\section*{Reaction field in real-time PCM: response of a dipole oscillation}

A polar solute sits in a spherical cavity in a polar liquid. After a short kick its dipole moment oscillates. The polarised liquid shifts the frequency, damps the oscillation, adds a non-oscillating relaxation and increases the mean dipole.

\textbf{Question.} In which direction, and by what factor, does each of these four effects change when one parameter is changed and the others are held fixed? The parameters to be changed are the Debye time, the static permittivity, the high-frequency permittivity, the cavity radius and the solute frequency.

\subsection*{1. Premises}

\begin{itemize}
\item SI units; $\varepsilon_0$ is the vacuum permittivity, and all other permittivities are relative. Harmonic quantities vary as $e^{-i\omega t}$. Fields are quasi-static.
\item Polarisable continuum model (PCM): the cavity has a fixed, smooth, closed surface $\Gamma$ with outward normal $n$. The permittivity inside is 1, and all solute charge lies strictly inside.
\item The solvent is a linear, local, isotropic Debye dielectric with $\varepsilon_s>\varepsilon_\infty\ge 1$:
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty+\frac{\varepsilon_s-\varepsilon_\infty}{1-i\omega\tau_D}.
\label{debye}
\end{equation}
\item The expectation value of the solute charge density produces the vacuum potential $V(\mathbf r,t)$. The solvent responds to $V$, and its polarisation is represented by an apparent surface charge $\sigma$ on $\Gamma$.
\end{itemize}

\subsection*{2. Cavity eigenmodes}

A surface charge $\sigma$ in vacuum produces a potential $\phi$ that is continuous across $\Gamma$. By Gauss's law $\partial_n\phi$ drops by $\sigma/\varepsilon_0$ from inside to outside. An eigenmode $\sigma_k$, with potential $\phi_k$, divides this drop in the same proportion at every point of $\Gamma$:
\begin{equation}
\varepsilon_0\,\partial_n\phi_k\big|_{\rm in}=L_k\sigma_k,\qquad
\varepsilon_0\,\partial_n\phi_k\big|_{\rm out}=-(1-L_k)\sigma_k .
\label{modes}
\end{equation}
Green's first identity gives
\begin{equation}
\varepsilon_0\int_{\rm in}|\nabla\phi_k|^2\,d^3r=L_k\oint\sigma_k\phi_k\,dA,\qquad
\varepsilon_0\int_{\rm out}|\nabla\phi_k|^2\,d^3r=(1-L_k)\oint\sigma_k\phi_k\,dA .
\end{equation}
So $L_k$ is the fraction of the mode's field energy inside the cavity, and $0\le L_k<1$. It depends on the shape of the cavity and not on its size.

The map $\sigma\mapsto\varepsilon_0\partial_n\phi|_{\rm in}$ is self-adjoint in the Coulomb scalar product. On a smooth surface it differs from $1/2$ by a compact operator (the Neumann--Poincar\'e operator), so the modes are complete by the spectral theorem. Expand
\begin{equation}
\sigma=\sum_k q_k\sigma_k,\qquad V=\sum_k V_k\phi_k\quad\text{on and outside }\Gamma .
\end{equation}
No solute charge lies on $\Gamma$, so $\partial_nV$ has its outer value on both sides. At frequency $\omega$, continuity of the normal displacement reads, mode by mode,
\begin{equation}
-\varepsilon(1-L_k)(V_k+q_k)=-(1-L_k)V_k+L_kq_k .
\end{equation}
Solve for $q_k$:
\begin{equation}
q_k=K_k(\varepsilon)V_k,\qquad K_k=\frac1{D_k}-1,\qquad D_k(\varepsilon)=\varepsilon(1-L_k)+L_k .
\label{K}
\end{equation}
For real $\varepsilon>1$, $K_k$ lies between $-1$ and $0$: the apparent charge screens the solute.

\subsection*{3. Equation of motion}

Subscripts $s$ and $\infty$ denote values at $\varepsilon_s$ and $\varepsilon_\infty$; the mode index on $D$ and $K$ is suppressed. Insert \eqref{debye} into \eqref{K}:
\begin{equation}
D(\omega)=\frac{D_s-i\omega\tau_DD_\infty}{1-i\omega\tau_D},\qquad
K(\omega)=\frac{K_s-i\omega\tau_kK_\infty}{1-i\omega\tau_k}
=K_\infty+\frac{K_s-K_\infty}{1-i\omega\tau_k},
\label{Kw}
\end{equation}
with
\begin{equation}
\tau_k=\tau_D\frac{D_\infty}{D_s}
=\tau_D\,\frac{\varepsilon_\infty(1-L_k)+L_k}{\varepsilon_s(1-L_k)+L_k}.
\label{tau}
\end{equation}
The factor $1/(1-i\omega\tau_k)$ is the Fourier transform of the causal kernel $e^{-t/\tau_k}/\tau_k$. By the convolution theorem,
\begin{equation}
q_k(t)=K_\infty V_k(t)+\frac{K_s-K_\infty}{\tau_k}\int_{-\infty}^{t}e^{-(t-t')/\tau_k}\,V_k(t')\,dt' .
\label{memory}
\end{equation}
Call the second term $u_k=q_k-K_\infty V_k$. Differentiation gives $\tau_k\dot u_k=(K_s-K_\infty)V_k-u_k$, that is
\begin{equation}
\boxed{\;\tau_k\frac{dq_k}{dt}+q_k=K_sV_k+\tau_kK_\infty\frac{dV_k}{dt}\;}
\label{eom}
\end{equation}
The memory integral has become local in time: one number per mode, the present $q_k$, replaces the history of $V_k$.

For a step of $V_k$ from zero to a constant value at $t=0$,
\begin{equation}
q_k(t)=\left[K_s+(K_\infty-K_s)e^{-t/\tau_k}\right]V_k,\qquad t>0 .
\end{equation}
The fast part $K_\infty V_k$ appears at once. The slow part $(K_s-K_\infty)V_k$ builds up with the time constant $\tau_k$.

From \eqref{tau}, $d\tau_k/dL_k=\tau_D(\varepsilon_s-\varepsilon_\infty)/D_s^2>0$. Hence $\tau_D\varepsilon_\infty/\varepsilon_s\le\tau_k<\tau_D$: a mode relaxes faster the more of its field energy lies in the solvent.

\subsection*{4. Onsager sphere with an oscillating dipole}

Take a sphere of radius $a$. The multipole expansion of the Coulomb kernel shows that $\sigma=\hat\sigma Y_{lm}$ produces
\begin{equation}
\phi=\frac{\hat\sigma a\,Y_{lm}}{\varepsilon_0(2l+1)}\times
\begin{cases}(r/a)^l, & r<a,\\ (a/r)^{l+1}, & r>a.\end{cases}
\end{equation}
Comparison with \eqref{modes} and \eqref{tau} gives
\begin{equation}
L_l=\frac{l}{2l+1},\qquad
\tau_l=\tau_D\,\frac{(l+1)\varepsilon_\infty+l}{(l+1)\varepsilon_s+l}.
\label{sphere}
\end{equation}

The solute is a point dipole $\mu(t)$ at the centre, with fixed direction $z$. Its potential $\mu\cos\theta/(4\pi\varepsilon_0r^2)$ is a pure $l=1$ mode, with $L=1/3$. Normalise this mode to $\phi_1=(r/a)\cos\theta$ inside. Then $V_1=\mu/(4\pi\varepsilon_0a^2)$, and the reaction field in the cavity is uniform, $R=-q_1/a$ along $z$. Equation \eqref{eom} becomes
\begin{equation}
\tau\dot R+R=\frac{f_s\,\mu+\tau f_\infty\,\dot\mu}{4\pi\varepsilon_0a^3},\qquad
f(\varepsilon)=1-\frac{3}{2\varepsilon+1},\qquad
\tau=\tau_D\,\frac{2\varepsilon_\infty+1}{2\varepsilon_s+1}.
\label{onsager}
\end{equation}

Model the solute as one quantum harmonic oscillator with mass $M$, charge $Q$, frequency $\omega_0$ and dipole operator $\hat\mu=\mu_g+Q\hat x$. Here $\mu_g$ is the permanent dipole in vacuum. The coupling is $-\hat\mu R(t)$, and no external field acts after the kick. The force is linear in $\hat x$, so Ehrenfest's theorem gives a closed equation for $\mu=\langle\hat\mu\rangle$:
\begin{equation}
\ddot\mu+\omega_0^2(\mu-\mu_g)=\omega_0^2\,\alpha R,\qquad \alpha=\frac{Q^2}{M\omega_0^2}.
\label{osc}
\end{equation}
Define the dimensionless couplings
\begin{equation}
\rho=\frac{\alpha}{4\pi\varepsilon_0a^3},\qquad \kappa_s=\rho f_s,\qquad \kappa_\infty=\rho f_\infty ,
\end{equation}
and require $\kappa_s<1$. The stationary solution of \eqref{onsager} and \eqref{osc} is $\mu_{\rm eq}=\mu_g/(1-\kappa_s)$. The relative increase of the mean dipole is therefore
\begin{equation}
\eta=\frac{\mu_{\rm eq}}{\mu_g}-1=\frac{\kappa_s}{1-\kappa_s}.
\label{eta}
\end{equation}

\subsection*{5. Free motion}

Let the deviations of $\mu$ and $R$ from equilibrium vary as $e^{pt/\tau}$. Equations \eqref{onsager} and \eqref{osc} then require
\begin{equation}
(p^2+\omega_0^2\tau^2)(1+p)=\omega_0^2\tau^2(\kappa_s+p\,\kappa_\infty).
\end{equation}
Subtract $\omega_0^2\tau^2\kappa_\infty(1+p)$ from both sides:
\begin{equation}
(p^2+w^2)(1+p)=\delta\,w^2,\qquad
w=\Omega\tau,\quad \Omega=\omega_0\sqrt{1-\kappa_\infty},\quad
\delta=\frac{\kappa_s-\kappa_\infty}{1-\kappa_\infty}.
\label{cubic}
\end{equation}
Since $\kappa_\infty<\kappa_s<1$, we have $0<\delta<1$. A real root $p=-y$ obeys
\begin{equation}
\left(1+\frac{y^2}{w^2}\right)(1-y)=\delta .
\label{y}
\end{equation}
The left side is 1 at $y=0$ and 0 at $y=1$. Its slope $-1+(2y-3y^2)/w^2$ is at most $-1+1/(3w^2)$. Take $w^2>1/3$ from here on. The slope is then negative, so there is a single real root, and it lies in $0<y<1$.

Dividing the cubic by $p+y$ leaves $p^2+(1-y)p+w^2-y(1-y)=0$. The motion is
\begin{equation}
\mu(t)-\mu_{\rm eq}=c_1e^{-\gamma t}\cos(\omega_dt+\chi)+c_2e^{-t/t_r},
\end{equation}
with $c_1$, $c_2$ and $\chi$ set by the initial state, and
\begin{equation}
\gamma=\frac{1-y}{2\tau},\qquad t_r=\frac{\tau}{y},\qquad
\omega_d^2=\Omega^2-\frac{(1-y)(1+3y)}{4\tau^2}.
\label{roots}
\end{equation}
The four effects are measured by the shift $\Delta=\omega_d-\omega_0$, the amplitude damping rate $\gamma$, the relaxation time $t_r$ and the increase $\eta$. Below, ``calculation'' means solving \eqref{y} numerically and using \eqref{roots} and \eqref{eta}.

\subsection*{6. Rules for prediction}

\textbf{Fast oscillation, $w\gg1$.} By \eqref{y}, $1-y$ lies below $\delta$ by a fraction smaller than $1/w^2$. Since $(1-y)(1+3y)/4\le1/3$, $\omega_d^2$ lies below $\Omega^2$ by a fraction of at most $1/(3w^2)$. Dropping these corrections,
\begin{equation}
\Delta\simeq-\frac{\omega_0\kappa_\infty}{1+\sqrt{1-\kappa_\infty}},\qquad
\gamma\simeq\frac{\kappa_s-\kappa_\infty}{2\tau(1-\kappa_\infty)},\qquad
t_r\simeq\tau\,\frac{1-\kappa_\infty}{1-\kappa_s}.
\label{fast}
\end{equation}

The first two results follow also from the forces. Put $X=\mu-\mu_{\rm eq}$. The fast field contributes $\kappa_\infty X$ to $\alpha R$; it is in phase with $X$ and softens the restoring force. The slow field has no time to relax during a period, so it contributes $(\kappa_s-\kappa_\infty)\tau^{-1}\int X\,dt$. For an oscillation at $\Omega$, $\int X\,dt=-\dot X/\Omega^2$. In \eqref{osc} this is a friction term $2\gamma\dot X$ with $2\gamma=\delta/\tau$.

\textbf{Weak coupling in addition, $\kappa_s\ll1$.} Use
\begin{equation}
f_s-f_\infty=\frac{6(\varepsilon_s-\varepsilon_\infty)}{(2\varepsilon_s+1)(2\varepsilon_\infty+1)}
\end{equation}
and keep the leading order in $\rho$ of each quantity:
\begin{equation}
\Delta\approx-\tfrac12\,\omega_0\rho f_\infty,\qquad
\gamma\approx\frac{3\rho\,(\varepsilon_s-\varepsilon_\infty)}{\tau_D\,(2\varepsilon_\infty+1)^2},\qquad
t_r\approx\tau,\qquad
\eta\approx\rho f_s .
\label{rules}
\end{equation}
These four rules give the predictions for changes A to E.

\subsection*{7. Reference state}

The system is a model for a small polar molecule in a polar solvent. All its parameters are assumed, and all numbers below are the model's.
\begin{itemize}
\item Solvent, assumed: $\varepsilon_s=80$, $\varepsilon_\infty=2$, $\tau_D=8$ ps.
\item Cavity, assumed: $a=2.5$ \AA.
\item Solute, assumed: $\alpha/(4\pi\varepsilon_0)=3$ \AA$^3$ and $\hbar\omega_0=3.5$ eV. The value of $\mu_g$ drops out of all four quantities.
\end{itemize}
By \eqref{sphere}, the modes $l=0,1,2$ relax in 0.200, 0.248 and 0.264 ps, and the limit $l\to\infty$ is 0.296 ps. The dipole mode is faster than the Debye relaxation by the factor $\tau_D/\tau=32.2$.

The couplings are $\rho=0.192$, $\kappa_s=0.188$, $\kappa_\infty=0.0768$ and $\delta=0.121$. With $w=1269$ the oscillation is fast. The calculation gives
\begin{equation}
\hbar\Delta=-137\ \text{meV},\qquad
\gamma=0.243\ \text{ps}^{-1},\qquad
t_r=0.283\ \text{ps},\qquad
\eta=0.232.
\end{equation}
A prime marks a value after a change. Ratios refer to this state unless another is named.

\subsection*{8. The changes}

\paragraph{A. The Debye time is doubled.}
\emph{Prediction.} $K_s$ and $K_\infty$ do not contain $\tau_D$, so the shift and the mean dipole stay as they are. The mode time doubles, and $t_r$ with it. The slow field gathers half as much amplitude in a period, so the damping is halved: the slower solvent damps less.

\emph{Calculation.} $\Delta'/\Delta=1.000$, $\gamma'/\gamma=0.500$, $t_r'/t_r=2.000$, and $\eta$ is unchanged. The prediction holds at finite coupling because the factors by which \eqref{fast} differs from \eqref{rules} do not contain $\tau_D$.

\paragraph{B. The static permittivity is halved, to 40.}
\emph{Prediction.} The shift is set by $f_\infty$ and stays. The factor $f_s$ is near its limit 1, so $\eta$ falls slightly, by the factor $f_s'/f_s=0.981$. After a step of the dipole, the slow field starts to grow at a rate proportional to $(f_s-f_\infty)/\tau$, hence to $\varepsilon_s-\varepsilon_\infty$. This rate is about halved while the final value changes little, so the relaxation takes about twice as long:
\begin{equation}
\frac{\gamma'}{\gamma}\approx\frac{\varepsilon_s'-\varepsilon_\infty}{\varepsilon_s-\varepsilon_\infty}=0.487,\qquad
\frac{t_r'}{t_r}\approx\frac{2\varepsilon_s+1}{2\varepsilon_s'+1}=1.988.
\end{equation}

\emph{Calculation.} $\Delta'/\Delta=1.000$, $\gamma'/\gamma=0.487$, $t_r'/t_r=1.979$, $\eta'/\eta=0.977$. The static effect moves by less than 3 percent, while the damping and the relaxation time move by about a factor of 2.

\paragraph{C. The high-frequency permittivity is raised to 3.}
\emph{Prediction.} The static response is fixed, so $\eta$ stays. Part of the response passes from the slow field to the fast one. The red shift therefore grows, by the factor $f_\infty'/f_\infty=1.429$. The mode time grows by $(2\varepsilon_\infty'+1)/(2\varepsilon_\infty+1)=1.400$, and $t_r$ with it. The slow field is now both weaker and slower, and each change lowers the damping:
\begin{equation}
\frac{\gamma'}{\gamma}\approx\frac{\varepsilon_s-\varepsilon_\infty'}{\varepsilon_s-\varepsilon_\infty}
\left(\frac{2\varepsilon_\infty+1}{2\varepsilon_\infty'+1}\right)^2=0.504.
\end{equation}

\emph{Calculation.} $\Delta'/\Delta=1.441$, $\gamma'/\gamma=0.522$, $t_r'/t_r=1.350$, and $\eta$ is unchanged. By \eqref{fast}, the damping ratio exceeds its prediction by the factor $(1-\kappa_\infty)/(1-\kappa_\infty')=1.037$. The ratio of relaxation times falls short of its prediction by the same factor.

\paragraph{D. The radius is increased to 3 \AA.}
\emph{Prediction.} $L=1/3$ for a sphere of any size, so $\tau$ stays. The coupling $\rho$ falls by the factor $(a/a')^3=0.579$, and so do $|\Delta|$, $\gamma$ and $\eta$. In leading order $t_r$ stays, and its trend comes from the next order. A growing slow field polarises the solute further, which raises the value towards which that field relaxes. This feedback lengthens the relaxation: \eqref{fast} gives $t_r\approx\tau[1+\rho(f_s-f_\infty)]$. A larger cavity weakens the feedback, so
\begin{equation}
\frac{t_r'}{t_r}\approx1+(\rho'-\rho)(f_s-f_\infty)=0.953.
\end{equation}

\emph{Calculation.} $\Delta'/\Delta=0.574$, $\gamma'/\gamma=0.559$, $t_r'/t_r=0.943$, $\eta'/\eta=0.527$. Shift, damping and $\eta$ fall somewhat more than $a^{-3}$ predicts, because the denominators in \eqref{fast} and \eqref{eta} grow as $\rho$ falls. The departure is largest for $\eta$, whose denominator contains the larger coupling $\kappa_s$.

\paragraph{E. The solute frequency is divided by 20, at fixed $\alpha$.}
\emph{Prediction.} The couplings and $\tau$ stay, and so do $\eta$ and $t_r$. The new $w=63.5$ is still large. The shift is proportional to $\omega_0$ and falls by the factor 0.050. The slow field has a longer period in which to build up, so the fractional loss per cycle grows as $1/\omega_0$. The number of cycles per unit time falls as $\omega_0$. The two factors cancel and $\gamma$ stays, to within $1/w^2$, or 0.025 percent.

\emph{Calculation.} $\Delta'/\Delta=0.050$, $\gamma'/\gamma=0.9998$, $t_r'/t_r=1.0000$, and $\eta$ is unchanged.

\paragraph{F. The solute frequency is lowered until $w=1$, at fixed $\alpha$.}
This requires $\hbar\omega_0=2.76$ meV, and the premise $w\gg1$ no longer holds. Expand instead in $\delta$ at fixed $w$. To first order, \eqref{y} gives $1-y=\delta w^2/(1+w^2)$, and \eqref{roots} gives
\begin{equation}
\gamma\approx\frac{\delta}{2\tau}\,\frac{w^2}{1+w^2}=\frac{\delta\,\Omega}{2}\,\frac{w}{1+w^2},\qquad
\omega_d\approx\Omega\left[1-\frac{\delta}{2(1+w^2)}\right].
\label{anyw}
\end{equation}

\emph{Prediction.} The slow field now follows the dipole in part. Its in-phase component softens the oscillator further, to $\omega_d/\Omega\approx1-\delta/4=0.9698$. Its friction is reduced by the factor $w^2/(1+w^2)$, so $\gamma'/\gamma\approx1/2$.

\emph{Calculation.} $y=0.936$, $\omega_d/\Omega=0.9688$ and $\gamma'/\gamma=0.533$. The damping ratio exceeds $1/2$ because at $w=1$ equation \eqref{y} reads $1-y=\delta/(1+y^2)$, with $y<1$.

\paragraph{G. The Debye time is doubled, starting from state F.}
\emph{Prediction.} $\Omega$ and $\delta$ stay, and $w$ is proportional to $\tau_D$. From \eqref{anyw},
\begin{equation}
\frac{\partial\ln\gamma}{\partial\ln\tau_D}\approx\frac{1-w^2}{1+w^2}.
\end{equation}
To first order in $\delta$, a slower solvent damps more for $w<1$ and less for $w>1$; change A is the limit with slope $-1$. State F lies at the maximum. Going from $w=1$ to $w=2$ therefore lowers $\gamma$ by the factor $4/5$, in place of the $1/2$ found in A.

When does a slower solvent damp more, and when less? The figure shows $\gamma$ against $w=\Omega\tau$ as $\tau_D$ is varied, with $\hbar\omega_0=2.76$ meV and $\delta=0.121$ held at their values in state F. The calculated damping rises to a maximum near $w=1$, closely following the first-order result \eqref{anyw}, and then falls onto the fast limit $\delta/(2\tau)$ of \eqref{fast}, where doubling $\tau_D$ halves $\gamma$ as in change A.

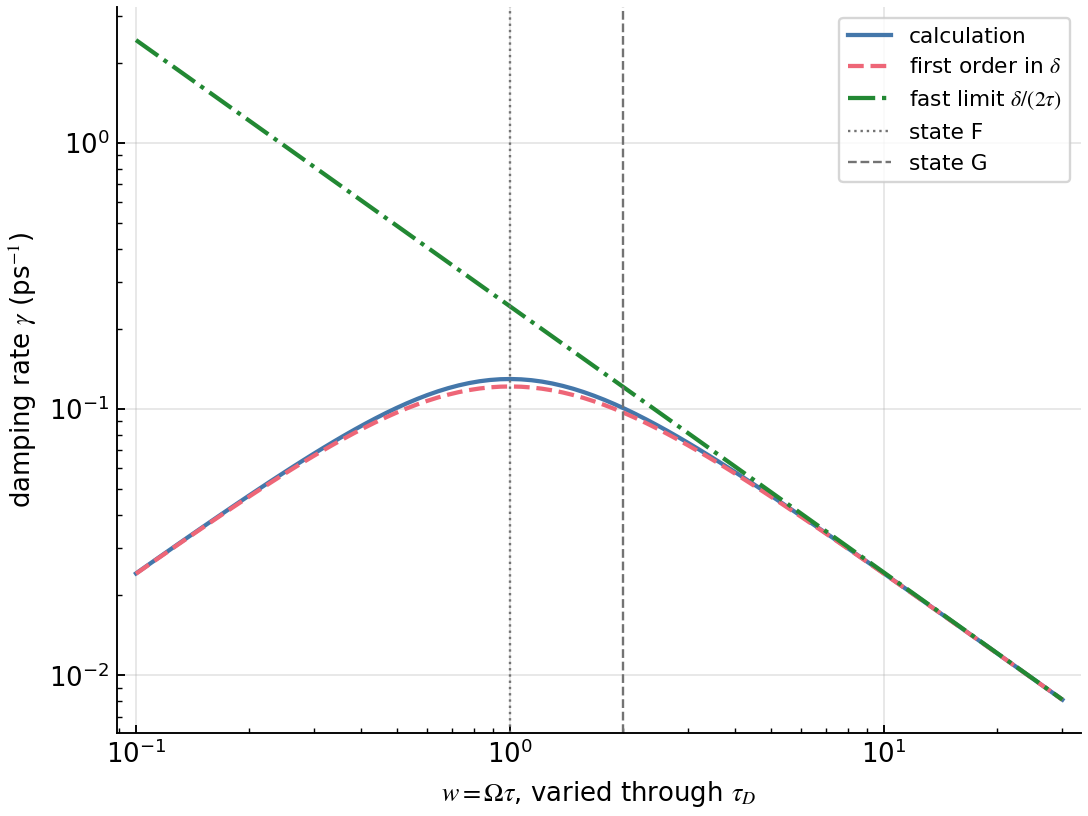

\emph{Calculation.} Relative to state F, $\gamma'/\gamma=0.780$.

\subsection*{9. Calculated values}

\begin{center}
\begin{tabular}{lccccc}
\hline
State & $w$ & $\hbar\Delta$ (meV) & $\gamma$ (ps$^{-1}$) & $t_r$ (ps) & $\eta$\\
\hline
Reference & 1269 & $-137$ & 0.243 & 0.283 & 0.232\\
A: $\tau_D$ doubled & 2539 & $-137$ & 0.122 & 0.565 & 0.232\\
B: $\varepsilon_s$ halved & 2523 & $-137$ & 0.119 & 0.559 & 0.227\\
C: $\varepsilon_\infty$ raised & 1745 & $-198$ & 0.127 & 0.382 & 0.232\\
D: $a$ increased & 1291 & $-78.7$ & 0.136 & 0.266 & 0.122\\
E: $\omega_0$ lowered & 63.5 & $-6.86$ & 0.243 & 0.283 & 0.232\\
F: $\omega_0$ lowered further & 1 & $-0.191$ & 0.130 & 0.266 & 0.232\\
G: F with $\tau_D$ doubled & 2 & $-0.139$ & 0.101 & 0.552 & 0.232\\
\hline
\end{tabular}
\end{center}

Changes A, B and C each roughly halve the damping, and the other quantities tell them apart. Change C increases the red shift, which A and B leave in place. Changes A and B give damping rates and relaxation times that agree to within 3 percent, but B lowers the mean dipole and A does not.